# Anharmonic constants from a 1:2 cubic coupling: a wrong attempt and its repair

The attempt in Section 2 is **wrong**. It reads the third derivative $\phi_{122}$ of the potential as the polynomial coefficient $k_{122}$, although $\phi_{122}=2k_{122}$.

## 1. Problem and conventions

Two modes have dimensionless coordinates and momenta, with $[q_r,p_s]=i\delta_{rs}$ and $q_r=(a_r+a_r^\dagger)/\sqrt2$. Energies are divided by $hc$ and given in cm⁻¹. The Hamiltonian is

$$H=\tfrac12\omega_1p_1^2+\tfrac12\omega_2p_2^2+U,\qquad U=\tfrac12\omega_1q_1^2+\tfrac12\omega_2q_2^2+V .$$

The perturbation $V$ is a homogeneous cubic polynomial, specified by its third derivatives:

$$\phi\equiv\phi_{122}=\frac{\partial^3U}{\partial q_1\,\partial q_2^2},\qquad \phi_{111}=\phi_{112}=\phi_{222}=0 .$$

The unperturbed states are $|n_1,n_2\rangle$. Abbreviate

$$u=n_1+\tfrac12,\qquad v=n_2+\tfrac12,\qquad \Delta=\omega_1-2\omega_2,\qquad \sigma=\omega_1+2\omega_2 .$$

The anharmonic constants $x_{rs}$ are defined by

$$E=G_0+\omega_1u+\omega_2v+x_{11}u^2+x_{12}uv+x_{22}v^2 .$$

A cubic potential is unbounded below, so $E$ means the formal perturbation series about the minimum at the origin, cut after second order.

**Model.** Mode 1 is the symmetric stretch and mode 2 is one bend component of a linear triatomic molecule of the CO₂ kind. The assumed parameters are $\omega_1$ = 1350 cm⁻¹, $\omega_2$ = 670 cm⁻¹ and $\phi$ = 150 cm⁻¹. They give $\Delta$ = 10 cm⁻¹ and $\sigma$ = 2690 cm⁻¹. The model omits the second bend component, the antisymmetric stretch, rotation and all other anharmonic terms. Every number below belongs to this model and is no datum for real CO₂.

**Wanted.** The constants $x_{rs}$, and the two levels that arise from $|1,0\rangle$ and $|0,2\rangle$, called the Fermi dyad.

## 2. The wrong attempt

**Line A.** For $V=k\,q_1q_2^2$, with $k\equiv k_{122}$, second order gives $x_{11}=0$ and

$$x_{12}=\frac{2k^2\omega_2}{\omega_1^2-4\omega_2^2},\qquad x_{22}=-\frac{k^2\,(8\omega_2^2-3\omega_1^2)}{4\omega_1\,(4\omega_2^2-\omega_1^2)} . \tag{1}$$

These formulas are derived in Section 5.

**Line B.** "The cubic constant with indices 122 is given, so put $k=\phi$."

**Line C.** Substitution gives

$$x_{12}^{\rm wrong}=\frac{2\phi^2\omega_2}{\omega_1^2-4\omega_2^2},\qquad x_{22}^{\rm wrong}=-\frac{\phi^2\,(8\omega_2^2-3\omega_1^2)}{4\omega_1\,(4\omega_2^2-\omega_1^2)} . \tag{2}$$

The values are 1120.8 cm⁻¹ and -290.6 cm⁻¹.

**Line D.** "The detuning $\Delta$ is smaller than the coupling. Remove the partial fractions in $1/\Delta$, couple the two states by $k/2=\phi/2$, and diagonalise." The procedure is that of Section 6.

**Wrong answer.** The dyad lies at 1231.3 and 1396.1 cm⁻¹ above the ground level, split by 164.8 cm⁻¹.

## 3. The symptom

Several checks fail to expose the error. The constants (2) have the dimension of energy. They are even in $\phi$, as the substitution $q_1\to-q_1$ requires. They have their pole at $\omega_1=2\omega_2$. The ratio $x_{12}/x_{22}$ is right, because $k$ cancels from it. A useful check must fix the absolute scale, and must do so without using $k$.

**Stiff-bend limit.** Equations (2) claim to hold for general frequencies with $\Delta\neq0$. Test them for $\omega_2\to\infty$ at fixed $\omega_1$ and $\phi$, where the bend follows the stretch adiabatically.

By the definition of $\phi$, the curvature along the bend at fixed $q_1$ is

$$\frac{\partial^2U}{\partial q_2^2}=\omega_2+\phi q_1 .$$

An oscillator $\tfrac12\omega p^2+\tfrac12Kq^2$ with $K>0$ has level spacing $\sqrt{\omega K}$. The bend energy is therefore $v\sqrt{\omega_2(\omega_2+\phi q_1)}$. Add the stretch potential and expand in $\phi$:

$$U_{\rm eff}(q_1)=\omega_2v+\tfrac12\omega_1q_1^2+\tfrac12\phi v\,q_1-\frac{\phi^2v}{8\omega_2}\,q_1^2+O(\phi^3).$$

Two effects arise at order $\phi^2$.

- The linear term moves the minimum to $q_1=-\phi v/(2\omega_1)$ and changes the energy by $-\phi^2v^2/(8\omega_1)$. The coefficient of $v^2$ is $x_{22}$.
- The last term changes the stretch curvature by $-\phi^2v/(4\omega_2)$, and hence the stretch spacing by $-\phi^2v/(8\omega_2)$. This spacing multiplies $u$, so the coefficient of $v$ in it is $x_{12}$.

Compare with the leading terms of (2) in the same limit:

| Constant | Adiabatic argument | Attempt |
|---|---|---|
| $x_{22}$ | $-\phi^2/(8\omega_1)$ | $-\phi^2/(2\omega_1)$ |
| $x_{12}$ | $-\phi^2/(8\omega_2)$ | $-\phi^2/(2\omega_2)$ |

Both constants have the right sign and the right dependence on frequency, and both are too large in magnitude by a factor of 4. They are quadratic in the coupling, so the common factor points to a coupling that is too large by a factor of 2.

## 4. The faulty line

The fault is in **line B**. The Taylor expansion runs over all ordered index triples:

$$V=\frac1{3!}\sum_{r,s,t}\phi_{rst}\,q_rq_sq_t=\frac16\,(\phi_{122}+\phi_{212}+\phi_{221})\,q_1q_2^2=\frac12\,\phi_{122}\,q_1q_2^2 .$$

The polynomial form $k_{122}\,q_1q_2^2$ lists the monomial once. Therefore

$$\boxed{\phi_{122}=2k_{122}} \tag{3}$$

Differentiation confirms it. The attempt used the potential $\phi\,q_1q_2^2$, whose derivative $\partial^3/\partial q_1\partial q_2^2$ is $2\phi$, against the prescribed $\phi$. Lines C and D thus solve a problem with twice the stated coupling.

In general, the derivative belonging to a monomial $q_1^mq_2^n$ is $m!\,n!$ times its polynomial coefficient. Here the factor is $1!\,2!=2$.

## 5. The mended derivation

Put $k=\phi/2$. In ladder operators, with $\hat n_2=a_2^\dagger a_2$,

$$V=\frac{k}{2\sqrt2}\,(a_1+a_1^\dagger)\,\bigl(a_2^2+a_2^{\dagger2}+2\hat n_2+1\bigr).$$

Every term changes $n_1$ by one, so the first-order energy vanishes. For $\Delta\ne0$ the second-order energy is

$$E^{(2)}=\sum_{m\neq n}\frac{|\langle m|V|n\rangle|^2}{E_n^{(0)}-E_m^{(0)}} .$$

Up to six intermediate states contribute:

| Intermediate state | Squared element in units of $k^2/8$ | Denominator |
|---|---|---|
| $(n_1+1,\,n_2)$ | $(n_1+1)(2n_2+1)^2$ | $-\omega_1$ |
| $(n_1-1,\,n_2)$ | $n_1(2n_2+1)^2$ | $+\omega_1$ |
| $(n_1+1,\,n_2+2)$ | $(n_1+1)(n_2+1)(n_2+2)$ | $-\sigma$ |
| $(n_1-1,\,n_2-2)$ | $n_1n_2(n_2-1)$ | $+\sigma$ |
| $(n_1-1,\,n_2+2)$ | $n_1(n_2+1)(n_2+2)$ | $+\Delta$ |
| $(n_1+1,\,n_2-2)$ | $(n_1+1)n_2(n_2-1)$ | $-\Delta$ |

An entry vanishes whenever its intermediate state would have a negative quantum number. Use

$$(n_2+1)(n_2+2)=v^2+2v+\tfrac34,\qquad n_2(n_2-1)=v^2-2v+\tfrac34,$$

and add the rows in pairs:

$$E^{(2)}=\frac{k^2}{8}\left[-\frac{4v^2}{\omega_1}-\frac{4uv+v^2+\tfrac34}{\sigma}+\frac{4uv-v^2-\tfrac34}{\Delta}\right]. \tag{4}$$

Each squared element is linear in $n_1$, so no $u^2$ term appears and $x_{11}=0$. The other coefficients are

$$x_{12}=\frac{k^2}{2}\left(\frac1\Delta-\frac1\sigma\right),\qquad x_{22}=-\frac{k^2}{8}\left(\frac4{\omega_1}+\frac1\sigma+\frac1\Delta\right), \tag{5}$$

$$G_0=-\frac{3k^2}{32}\left(\frac1\sigma+\frac1\Delta\right).$$

Since $\sigma\Delta=\omega_1^2-4\omega_2^2$, $\sigma-\Delta=4\omega_2$ and $\sigma+\Delta=2\omega_1$, equations (5) combine to (1). Line A was therefore correct. Inserting (3) gives the mended result:

$$\boxed{x_{11}=0,\qquad x_{12}=\frac{\phi^2\omega_2}{2(\omega_1^2-4\omega_2^2)},\qquad x_{22}=-\frac{\phi^2\,(8\omega_2^2-3\omega_1^2)}{16\,\omega_1\,(4\omega_2^2-\omega_1^2)}} \tag{6}$$

For $\omega_2\to\infty$ the leading terms are $-\phi^2/(8\omega_2)$ and $-\phi^2/(8\omega_1)$. The symptom is gone.

## 6. The Fermi pole and deperturbation

The pole at $\Delta=0$ survives the repair. It comes from the last two rows of the table, which conserve the polyad number $P=2n_1+n_2$. The lowest pair of states that they connect is the dyad, $P=2$, with

$$W=\langle1,0|V|0,2\rangle=\frac k2=\frac\phi4 .$$

Take this pair alone, with its unperturbed energies. Measured from their mean, the eigenvalue that starts from $|1,0\rangle$ is

$$\frac\Delta2\sqrt{1+\frac{k^2}{\Delta^2}}=\frac\Delta2+\frac{k^2}{4\Delta}+\dots$$

The $1/\Delta$ term of (4) gives $+k^2/(4\Delta)$ for $|1,0\rangle$ and $-k^2/(4\Delta)$ for $|0,2\rangle$. The pole is thus the first correction in the expansion of a square root. Its branch points are at $k=\pm i\Delta$, so the expansion diverges for $|k|>|\Delta|$. The model has $|k/\Delta|$ = 7.5, and the pair must be diagonalised.

Use quasi-degenerate (Van Vleck) perturbation theory. Couplings within a polyad stay in a matrix, and couplings between polyads are taken to second order. The premise is that the latter are small compared with their denominators $\omega_1$ and $\sigma$.

The first four rows of the table change $P$ by $+2$, $-2$, $+4$ and $-4$, one row for each value. A two-step path that leaves a polyad and returns to it therefore ends on its starting state. The second-order part is diagonal and equals (4) without its $1/\Delta$ term. The deperturbed constants, marked by a star, are

$$x_{12}^*=-\frac{k^2}{2\sigma},\qquad x_{22}^*=-\frac{k^2}{8}\left(\frac4{\omega_1}+\frac1\sigma\right),\qquad G_0^*=-\frac{3k^2}{32\sigma}. \tag{7}$$

Deperturbation removes the partial fractions in $1/\Delta$ and retains those in $1/\sigma$ and $1/\omega_1$. Keeping the $1/\Delta$ fractions together with $W$ would count the resonant coupling twice.

The ground state is the single member of $P=0$. Measured from it, the dyad matrix is

$$\begin{pmatrix}A&k/2\\ k/2&B\end{pmatrix},\qquad A=\omega_1+\tfrac12x_{12}^*,\qquad B=2\omega_2+x_{12}^*+6x_{22}^* .$$

With $\delta=A-B$, its eigenvalues are

$$\nu_\pm=\bar\nu\pm\tfrac12S,\qquad S=\sqrt{\delta^2+k^2},\qquad \bar\nu=\tfrac12\sigma+\tfrac34x_{12}^*+3x_{22}^* . \tag{8}$$

They are finite at $\Delta=0$.

## 7. Size of the error in the model

The slip doubles the matrix element and multiplies every second-order constant by 4, whether deperturbed or not.

| Quantity | Attempt, $k=\phi$ (cm⁻¹) | Mended, $k=\phi/2$ (cm⁻¹) | Ratio |
|---|---|---|---|
| $W$ | 75.0 | 37.5 | 2 |
| $x_{12}$ | 1120.8 | 280.2 | 4 |
| $x_{22}$ | -290.6 | -72.7 | 4 |
| $x_{12}^*$ | -4.18 | -1.05 | 4 |
| $x_{22}^*$ | -9.38 | -2.34 | 4 |

For a check on the levels, diagonalise $H$ with $V=\tfrac12\phi\,q_1q_2^2$ in the finite basis $n_1=0,\dots,7$ and $n_2=0,2,\dots,14$. Odd $n_2$ can be omitted because $V$ conserves the parity of $n_2$. Reducing the basis to $n_1\le5$ and $n_2\le10$ changes the dyad levels by less than 0.01 cm⁻¹.

| Calculation | $\nu_-$ (cm⁻¹) | $\nu_+$ (cm⁻¹) | Splitting (cm⁻¹) |
|---|---|---|---|
| Attempt: (8) with $k=\phi$ | 1231.3 | 1396.1 | 164.8 |
| Mended: (8) with $k=\phi/2$ | 1297.7 | 1376.6 | 78.9 |
| Finite-basis diagonalisation | 1297.2 | 1376.8 | 79.6 |
| Constants (6), pole retained, no matrix | 1184.3 | 1490.1 | 305.8 |

For each level, the mended value deviates from the finite-basis value by less than a tenth of the attempt's deviation.

**Splitting.** The attempt overestimates $S$ by a factor of 2.09. The factor exceeds 2 because the slip also raises $\delta$, from 24.6 to 68.4 cm⁻¹, which is more than a doubling.

**Positions.** The slip lowers the centre $\bar\nu$ by 23.5 cm⁻¹ and widens the half-splitting by 43.0 cm⁻¹. These errors add for the lower level, which falls 66.4 cm⁻¹ below its mended value. They partly cancel for the upper level, which lies 19.5 cm⁻¹ too high.

**Mixing.** The weight of $|1,0\rangle$ in the upper eigenvector of the dyad matrix is $\tfrac12(1+\delta/S)$. It is 0.707 in the attempt and 0.656 after the repair.

**Both steps are needed.** The last row of the table has the right $k$ but retains the pole, and it misses both finite-basis levels by more than the attempt does. The dyad of this model requires the conversion $k_{122}=\phi_{122}/2$ together with the deperturbed constants (7) and the diagonalisation (8).

The plot below shows the dyad splitting on a logarithmic scale against $\phi$, at fixed $\omega_1$ = 1350 cm⁻¹ and $\omega_2$ = 670 cm⁻¹. The constants (6) follow the mended curve at weak coupling but leave it beyond $\phi=2\Delta$, where the expansion of the square root diverges, while the attempt lies too high by a factor of about 2 at strong coupling. Only the mended curve meets the finite-basis point at the model value $\phi$ = 150 cm⁻¹.

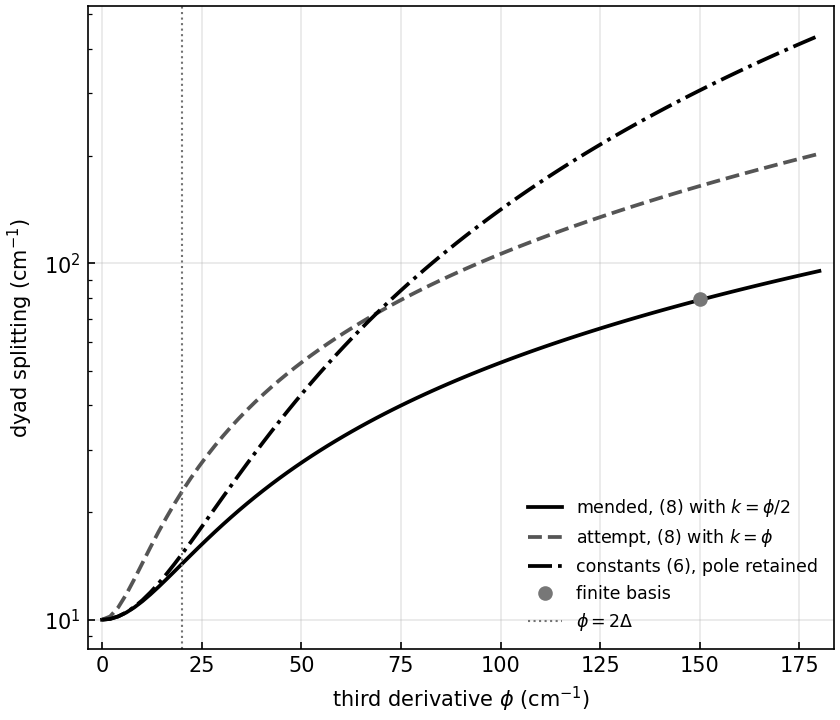

